# Heat capacity of a small ideal gas from its kinetic energy

## Problem

An ideal gas of $N$ = 4 identical classical atoms of mass $m$ has the fixed total energy $E$ = 0.15 eV. Its Hamiltonian is

$$H=K+U(q),\qquad K=\sum_{i=1}^{f}\frac{p_i^2}{2m},$$

with $f=3N$ = 12 momentum components. The energy is the sole constraint, and angle brackets denote the microcanonical average, with weight $\delta(E-H)$ in phase space. The entropy is defined as $S=k\ln\Omega$, where $k$ is Boltzmann's constant and $\Omega$ is the phase volume,

$$\Omega(E)=\frac{1}{N!\,h^{3N}}\int\Theta(E-H)\,dq\,dp .$$

Here $h$ is Planck's constant and $\Theta$ is the unit step function. Temperature and heat capacity follow from $1/T=\partial S/\partial E$ and $1/C=\partial T/\partial E$, with the potential $U(q)$ held fixed. For a gas in a box this means fixed volume, so $C=C_V$.

1. Express $T$ and $C$ through $\langle K\rangle$ and $\langle 1/K\rangle$ for a general potential.
2. Evaluate them for the gas in a hard-walled box of volume $V$, with $U=0$ inside.
3. Evaluate them for the same gas, at the same energy, in the harmonic well $U=\tfrac12\kappa\sum_{i=1}^{f}q_i^2$ with $\kappa>0$.
4. Derive the fluctuation formula for large $f$ and apply it to both cases.
5. Another system with the same $f$ gives the made-up readings $\langle K\rangle$ = 0.08 eV and $\langle 1/K\rangle$ = 15.5 eV⁻¹. Find its heat capacity.

## Solution

### 1. The general formula

> **Predict.** At fixed positions, what shape does the region $H<E$ have in momentum space, and how does its volume grow with $E-U$?

It is an $f$-dimensional ball of radius $\sqrt{2m(E-U)}$. With $a=f/2$, a ball of radius $R$ has the volume $\pi^aR^f/\Gamma(a+1)$, so the momentum integral is proportional to $(E-U)^a$. Define the configuration integrals

$$I_n(E)=\int_{U<E}(E-U)^n\,dq .$$

The phase volume is then

$$\Omega=A\,I_a,\qquad A=\frac{(2\pi m)^a}{N!\,h^{3N}\,\Gamma(a+1)} .$$

We take $f>2$ and require $I_a$, $I_{a-1}$ and $I_{a-2}$ to be finite and continuous in $E$. For $n>0$ the integrand vanishes on the moving boundary $U=E$, so

$$\frac{dI_n}{dE}=n\,I_{n-1}.$$

> **Predict.** Which power of $E-U$ weights a configuration in the microcanonical average?

Since $\delta(E-H)=\partial\Theta(E-H)/\partial E$, the weight is the energy derivative of the ball's volume, proportional to $(E-U)^{a-1}$. On the energy surface $K=E-U$, and therefore

$$\langle K\rangle=\frac{I_a}{I_{a-1}},\qquad \left\langle\frac1K\right\rangle=\frac{I_{a-2}}{I_{a-1}} .$$

The definition of temperature gives $kT=\Omega/(\partial\Omega/\partial E)$. The constant $A$ cancels:

$$kT=\frac{I_a}{a\,I_{a-1}}=\frac{2}{f}\langle K\rangle . \tag{1}$$

> **Predict.** One more derivative gives $k/C$. Will it bring in $\langle K^2\rangle$ or $\langle 1/K\rangle$?

Differentiation lowers the index of $I_n$, so $I_{a-2}$ appears, and with it $\langle 1/K\rangle$. The quotient rule gives

$$\frac kC=\frac{\partial(kT)}{\partial E}=\frac{a\,I_{a-1}^2-(a-1)\,I_a\,I_{a-2}}{a\,I_{a-1}^2}.$$

Inserting the two averages and $a=f/2$ yields

$$\boxed{\;\frac kC=1-\left(1-\frac2f\right)\langle K\rangle\left\langle\frac1K\right\rangle\;}\tag{2}$$

No expansion in $1/f$ was made, so (2) holds at finite $N$ under the stated premises. The product of the two averages is dimensionless, as $k/C$ requires.

### 2. The gas in a box

> **Predict.** In the box the kinetic energy cannot fluctuate. Does that make the heat capacity zero, finite or infinite?

With $U=0$, every state on the energy surface has $K=E$. Thus $\langle K\rangle$ = 0.15 eV and $\langle 1/K\rangle$ = 6.67 eV⁻¹, and their product is 1. Equation (2) gives $k/C_V=2/f$, so the heat capacity is finite:

$$C_V=\frac f2\,k=\frac32Nk .$$

With $k$ = 8.617 × 10⁻⁵ eV/K = 1.381 × 10⁻²³ J/K, the results are

- $T=2E/(fk)$ = 290 K,
- $C_V$ = 6 $k$ = 8.28 × 10⁻²³ J/K.

As a check, the phase volume of the box is $\Omega=AV^NE^{f/2}$. It gives $kT=2E/f$ directly, and hence the same $C_V$. Neither $m$ nor $V$ enters.

### 3. The gas in a harmonic well

> **Predict.** The atoms now exchange kinetic and potential energy. Is $\langle K\rangle\langle 1/K\rangle$ above or below 1, and which way does $C$ move?

The Cauchy–Schwarz inequality, applied to $\sqrt K$ and $1/\sqrt K$, gives $\langle K\rangle\langle 1/K\rangle\ge1$, with equality when $K$ is constant. By (2), $k/C\le2/f$. A positive heat capacity is therefore at least $fk/2$, the value for the box.

In the well, the configurations with potential energy below $u$ fill an $f$-dimensional ball of volume proportional to $u^a$. Those between $u$ and $u+du$ occupy a volume proportional to $u^{a-1}du$. Multiplying by the weight $(E-u)^{a-1}$ shows that $y=K/E=1-u/E$ has a density proportional to $y^{a-1}(1-y)^{a-1}$ on $0<y<1$. Euler's beta integral gives its moments,

$$\langle y^n\rangle=\frac{\Gamma(a+n)\,\Gamma(2a)}{\Gamma(a)\,\Gamma(2a+n)},\qquad n>-a .$$

For $n=1$, $-1$ and $2$ this yields

$$\langle K\rangle=\frac E2,\qquad \left\langle\frac1K\right\rangle=\frac{2(f-1)}{(f-2)E},\qquad \langle K^2\rangle=\frac{(f+2)E^2}{4(f+1)} .$$

The product of the first two is $(f-1)/(f-2)$, and (2) becomes

$$\frac kC=1-\frac{f-2}{f}\cdot\frac{f-1}{f-2}=\frac1f .$$

Numerically,

- $\langle K\rangle\langle 1/K\rangle$ = 0.0750 eV × 14.67 eV⁻¹ = 1.10,
- $T=2\langle K\rangle/(fk)$ = 145 K,
- $C$ = 12 $k$ = 1.66 × 10⁻²² J/K.

As a check, the region $H<E$ is an ellipsoid in $2f$ dimensions with every semi-axis proportional to $\sqrt E$. Hence $\Omega\propto E^f$, $kT=E/f$ and $C=fk$.

### 4. The fluctuation formula

> **Predict.** Write $K=\langle K\rangle(1+x)$. Which power of $x$ is the first to move the product in (2) away from 1?

The linear term drops out because $\langle x\rangle=0$, which leaves the square. Averaging the identity

$$\frac1{1+x}=1-x+x^2-\frac{x^3}{1+x}$$

gives $\langle K\rangle\langle1/K\rangle=1+r-\rho$, where

$$r=\langle x^2\rangle=\frac{\langle K^2\rangle-\langle K\rangle^2}{\langle K\rangle^2},\qquad \rho=\left\langle\frac{x^3}{1+x}\right\rangle .$$

Equation (2), multiplied by $f/2$, now reads

$$\frac{fk}{2C}=1-\left(\frac f2-1\right)(r-\rho).$$

Suppose that $fr$ stays bounded and $f\rho\to0$ as $f\to\infty$. The right side then differs from $1-fr/2$ by $r+(f/2-1)\rho$, which tends to zero. Dropping this difference defines the fluctuation formula,

$$C_{\mathrm{fl}}=\frac{fk/2}{1-fr/2}. \tag{3}$$

In the box $r=\rho=0$, so (3) agrees with (2). In the well, the moments of part 3 give

$$r=\frac1{f+1},\qquad \rho=-\frac{3}{(f+1)(f-2)},$$

which satisfy both conditions. Equation (3) then gives

$$C_{\mathrm{fl}}=fk\,\frac{f+1}{f+2}.$$

For the present gas, $C_{\mathrm{fl}}$ = 11.1 $k$ = 1.54 × 10⁻²² J/K. This falls short of $C=fk$ by the fraction $1/(f+2)$, or 7.14 %.

### 5. The sign of the heat capacity

> **Predict.** How large must $\langle K\rangle\langle1/K\rangle$ be for the temperature to fall as energy is added?

The right side of (2) is negative when

$$\langle K\rangle\left\langle\frac1K\right\rangle>\frac{f}{f-2}.$$

For $f$ = 12 this threshold is 1.20. The box, with product 1, and the well, with product $(f-1)/(f-2)$, lie below it for every $f>2$.

The readings give 0.08 eV × 15.5 eV⁻¹ = 1.24, which exceeds the threshold. Equations (1) and (2) yield

- $T$ = 155 K,
- $k/C$ = −0.0333,
- $C$ = −30 $k$ = −4.14 × 10⁻²² J/K.

The heat capacity of this system is negative. Lowering the product by 3.23 % would bring it to the threshold, where $1/C$ passes through zero, so the readings fix the sign of $C$ if the error of their product is less than this fraction of its value.

The inverse heat capacity $k/C$ falls along a straight line as the product $\langle K\rangle\langle 1/K\rangle$ grows, and it changes sign at 1.20; the plot shows (2) for $f$ = 12. The box, at the smallest possible product 1, and the well, at 1.10, have a positive heat capacity, while the readings, at 1.24, lie just beyond the threshold.

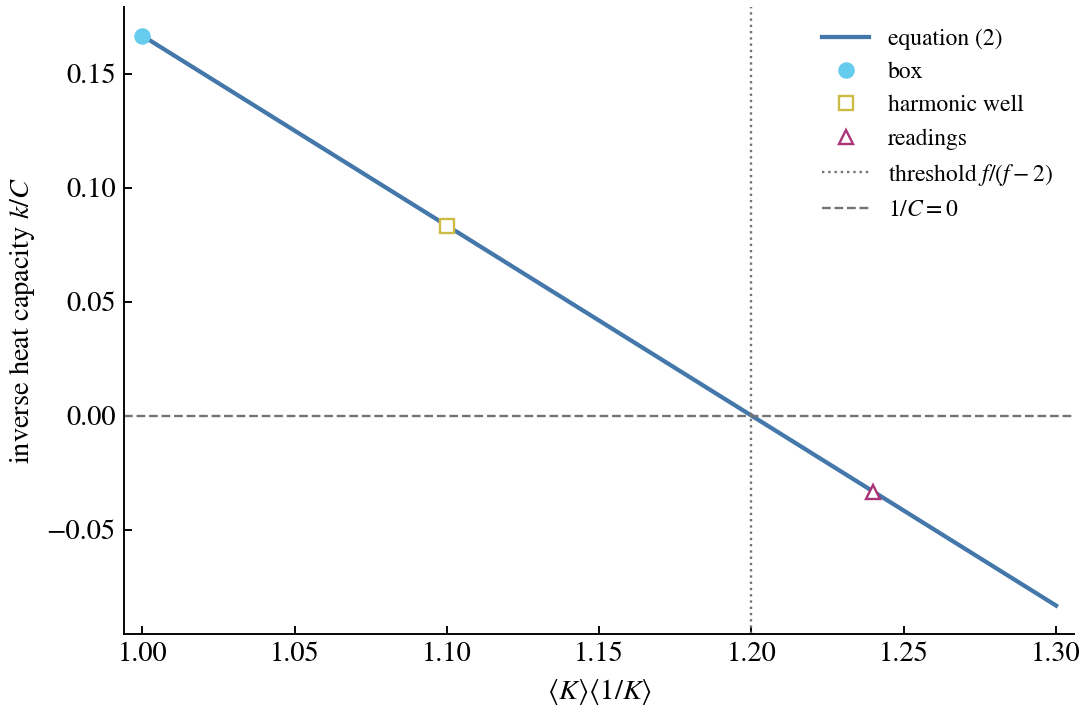

